Hall plate, L/W = 3/2: carrier sign, sheet density and mobility from voltage readings

1. The problem

A rectangular silicon Hall sensor plate has length L along x and width W along y, with aspect ratio λ = L/W = 1.5. Electrodes cover the full width at x = 0 and x = L. Two point probes sit at mid-length, at y = 0 and y = W. A current I = 0.1 mA flows in the +x direction, and the magnetic field B counts as positive along +z. The Hall reading is the potential at y = 0 minus the potential at y = W.

The following readings are made for this exercise and rounded as data are.

B (T)      Hall reading (mV)
-0.10      1.172
-0.05      0.595
0      0.022
0.05      -0.553
0.10      -1.131

Voltage between the current electrodes at B = 0: V = 172.4 mV.

Standard uncertainties, also made for the exercise:
• each Hall reading: 0.0015 mV, rounding included
• V: 0.2 mV
• I: 0.1 %
• common scale of the field values: 0.5 %
• λ: 0.02

Find the sign of the carriers, the Hall sheet density n_H, the Hall mobility μ_H and the field-independent offset V₀ of the readout.

2. The model

The plate is a uniform, isotropic conducting sheet with sheet resistance R_s and sheet Hall coefficient R_H, both independent of B. The electrodes are equipotentials without contact resistance. With J the current per unit width,

E_x = R_s J_x − R_H B J_y
E_y = R_s J_y + R_H B J_x.

With these axes R_H is positive for holes and negative for electrons. We define n_H = 1/(q|R_H|), with q the elementary charge, and μ_H = |R_H|/R_s. Let η = R_H B/R_s, so |η| = μ_H|B|. Inverting the two relations gives

J_x = (E_x + ηE_y)/[R_s(1 + η²)]
J_y = (E_y − ηE_x)/[R_s(1 + η²)].

Since the field is curl-free, div J = 0 becomes Laplace's equation for the potential φ. No current crosses the sides, so E_y = ηE_x at y = 0 and y = W.

We work to first order in η. Write φ = V(1 − x/L) + ηψ and E₀ = V/L. Then ψ obeys Laplace's equation with

∂ψ/∂y = −E₀ at y = 0 and y = W
ψ = 0 at x = 0 and x = L.

Split off the Hall potential of an infinitely long plate: ψ = −E₀(y − W/2) + u. Now u has zero normal derivative on the sides and equals E₀(y − W/2) on the electrodes. The cosine series of that boundary value is

y − W/2 = −(4W/π²) Σ cos(nπy/W)/n², n = 1, 3, 5, …

Each cosine extends into the plate as a solution of Laplace's equation that is even about mid-length:

u = −(4E₀W/π²) Σ [cos(nπy/W)/n²] · cosh[nπ(x − L/2)/W]/cosh(nπλ/2).

At x = L/2 the difference of ψ between the probes is E₀W·G, where

G(λ) = 1 − (8/π²) Σ 1/[n² cosh(nπλ/2)], n odd.

The current follows at an electrode. There E_y = 0, and ψ is odd about y = W/2, so its contribution to I integrates to zero. Hence, to first order, I = E₀W/R_s, and

V_H = ηE₀W·G = G R_H I B
V = I R_s λ.

Check by a second route. Expanding ψ in sin(nπx/L) instead gives

G = (8λ/π²) Σ (−1)^((n−1)/2) tanh[nπ/(2λ)]/n², n odd.

For λ = 1.5 both series give G = 0.8476.

Long plates. As λ grows, the n = 1 term dominates the sum and 1/cosh(πλ/2) tends to 2 exp(−πλ/2). Therefore 1 − G tends to (16/π²) exp(−πλ/2). At the present λ this form gives 0.1537 for 1 − G, against 0.1524 from the full sum.

G is plotted against λ, to first order in η, from the full series and from the long-plate form 1 − (16/π²) exp(−πλ/2), with the present λ = 1.5 marked. It rises towards 1 as the plate gets longer. The long-plate form falls below the full series for short plates and is hard to tell from it at the marked λ and beyond.

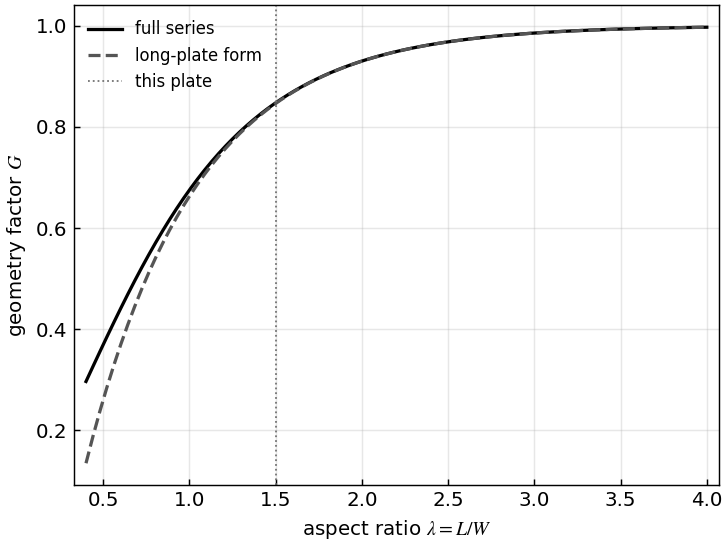

3. Inversion

Step 1: fit a line. The reading is V₀ + KB with K = G R_H I. The field values sum to zero, so least squares with equal weights separates into

K = Σ BᵢVᵢ / Σ Bᵢ² = −11.51 mV/T
V₀ = mean of the Vᵢ = 0.021 mV.

The squared residuals, divided by the squared reading uncertainty, sum to 2.8. For independent errors of the stated size the expected sum is 5 − 2 = 3.

Step 2: read the sign. K is negative while G and I are positive, so R_H is negative. The carriers are electrons.

Step 3: find the density. From |K| = G I/(q n_H),

n_H = G I/(q|K|) = 4.60 × 10¹² cm⁻².

Step 4: find the mobility. Eliminating I with V = I R_s λ gives |K| = μ_H G V/λ, so

μ_H = λ|K|/(G V) = 1181 cm²/(V s).

With G replaced by 1, the same data would give 5.42 × 10¹² cm⁻² and 1000 cm²/(V s). The density would be too high by the factor 1/G and the mobility too low by the factor G.

At the largest field |η| = 0.012. This is the expansion parameter of the model.

4. How the data errors carry through

All listed errors are taken as independent and propagated to first order. For the slope, each reading enters K with weight Bᵢ/Σ Bⱼ². Adding the variances gives

u(K) = u(Vᵢ)/√(Σ Bᵢ²) = 0.0095 mV/T.

The offset is a mean of five readings, so u(V₀) = u(Vᵢ)/√5 = 6.7 × 10⁻⁴ mV.

The aspect ratio enters n_H through G. Define the logarithmic sensitivity S = (λ/G) dG/dλ. Differentiating the series term by term,

dG/dλ = (4/π) Σ tanh(nπλ/2)/[n cosh(nπλ/2)], n odd,

and here S = 0.417. Taking logarithms of the two inversion formulas, with δ for a small error and β for the relative error of the field scale (true field = (1 + β) × stated field),

δn_H/n_H = S δλ/λ + δI/I − δK/K + β
δμ_H/μ_H = (1 − S) δλ/λ − δV/V + δK/K − β.

Here δK is the error from the readings alone. The field-scale error has its own term because the true slope is the fitted slope divided by 1 + β.

Relative contributions in percent:

Source            to n_H          to μ_H
readings (K)      0.082           0.082
field scale       0.5             0.5
current I         0.1             0
voltage V         0               0.12
aspect ratio      0.56            0.78
root sum square   0.76            0.94

The aspect ratio makes the largest contribution to both results. A larger λ raises the inferred density because G rises. It also raises the inferred mobility, because λ/G rises as well.

The errors of n_H and μ_H are correlated, since K, β and λ enter both. In the product, K and G cancel:

n_H μ_H = Iλ/(qV) = 1/(qR_s).

Its relative uncertainty is therefore the root sum square of the relative errors of I, V and λ, which is 1.3 %. Combining the two totals in the table as if they were independent would give 1.2 % instead.

5. Result

Carriers: electrons
n_H = 4.60 × 10¹² cm⁻², standard uncertainty 3.5 × 10¹⁰ cm⁻²
μ_H = 1181 cm²/(V s), standard uncertainty 11 cm²/(V s)
V₀ = 0.0210 mV, standard uncertainty 0.0007 mV